# One curve for three metal lines

An electric current pushes atoms along a thin copper line towards one end. The other end, the cathode end, where the electrons enter, is left in tension, and enough tension may open a void. The curves come from a diffusion model of this stress, with rough material values at 573 K, blocked ends, no stress at the start and an illustrative threshold of 100 MPa. Three line lengths are drawn.

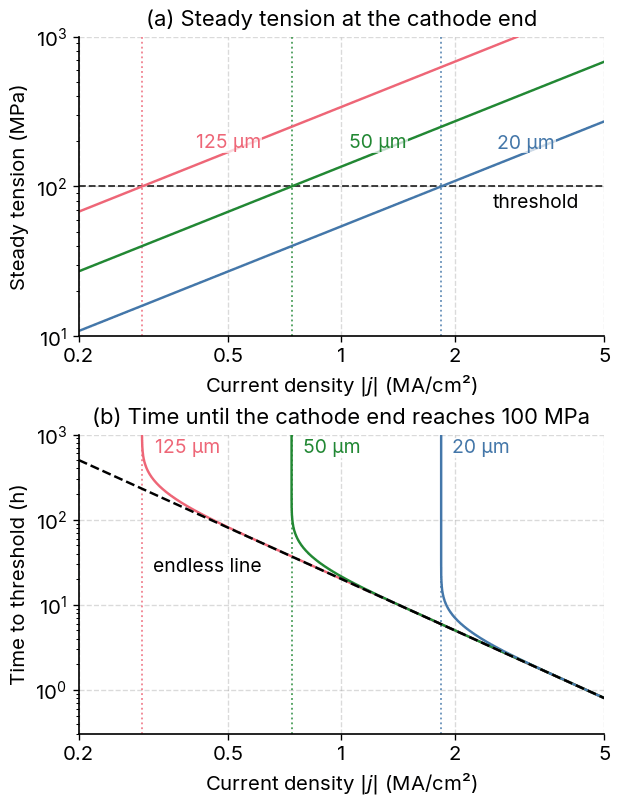

Each dotted vertical marks the current density at which a line's steady tension just equals the threshold. In panel (b), follow each vertical to the black dashed line and read the time there. It is the time an endless line would need at that current. The finite line itself only approaches the threshold there, without ever passing it.

| Length $L$ (µm) | Limiting $\lvert j\rvert$ (MA/cm²) | Dashed-line time $t$ (h) | $\lvert j\rvert L$ (MA/cm² · µm) | $t/L^2$ (h/µm²) |
|---|---|---|---|---|
| 125 | 0.29 | 230 | 36 | 0.015 |
| 50 | 0.74 | 37 | 37 | 0.015 |
| 20 | 1.8 | 6 | 36 | 0.015 |

The currents are good to a few per cent, the times to about ten. Within that, the last two columns are constant.

The first constant is a balance of forces. The current sustains a stress gradient proportional to $|j|$, so the steady tension at the end grows as $|j|L$. Lines with equal $|j|L$ head for the same tension.

The second constant is diffusion. Stress needs a time proportional to $L^2$ to spread along a line. Two lines with equal $|j|L$ therefore pass through the same stress profiles, stretched in length, with their clocks running in the ratio of $L^2$.

Together these say that the three coloured curves in panel (b) are one curve. To turn the green one into the blue one, move it right by a factor of 2.5 and down by $2.5^2 = 6.25$. On these logarithmic axes that is a slide along the dashed line, whose slope is $-2$.

## A line that isn't drawn

Take a 100 µm line of the same material, under the same conditions, at 0.5 MA/cm².

1. **Does it reach the threshold?** Its product is $0.5 \times 100 = 50$, above the 36 or 37 in the table, so it does.
2. **Which drawn line matches it?** The 50 µm line has the same product at 1 MA/cm².
3. **How long does it take?** Read the green curve at 1 MA/cm² and multiply by $(100/50)^2 = 4$.

Your answer should fall between 80 and 90 h. Mark it in panel (b) at 0.5 MA/cm²: it belongs slightly above the dashed line, just as the green curve does at 1 MA/cm².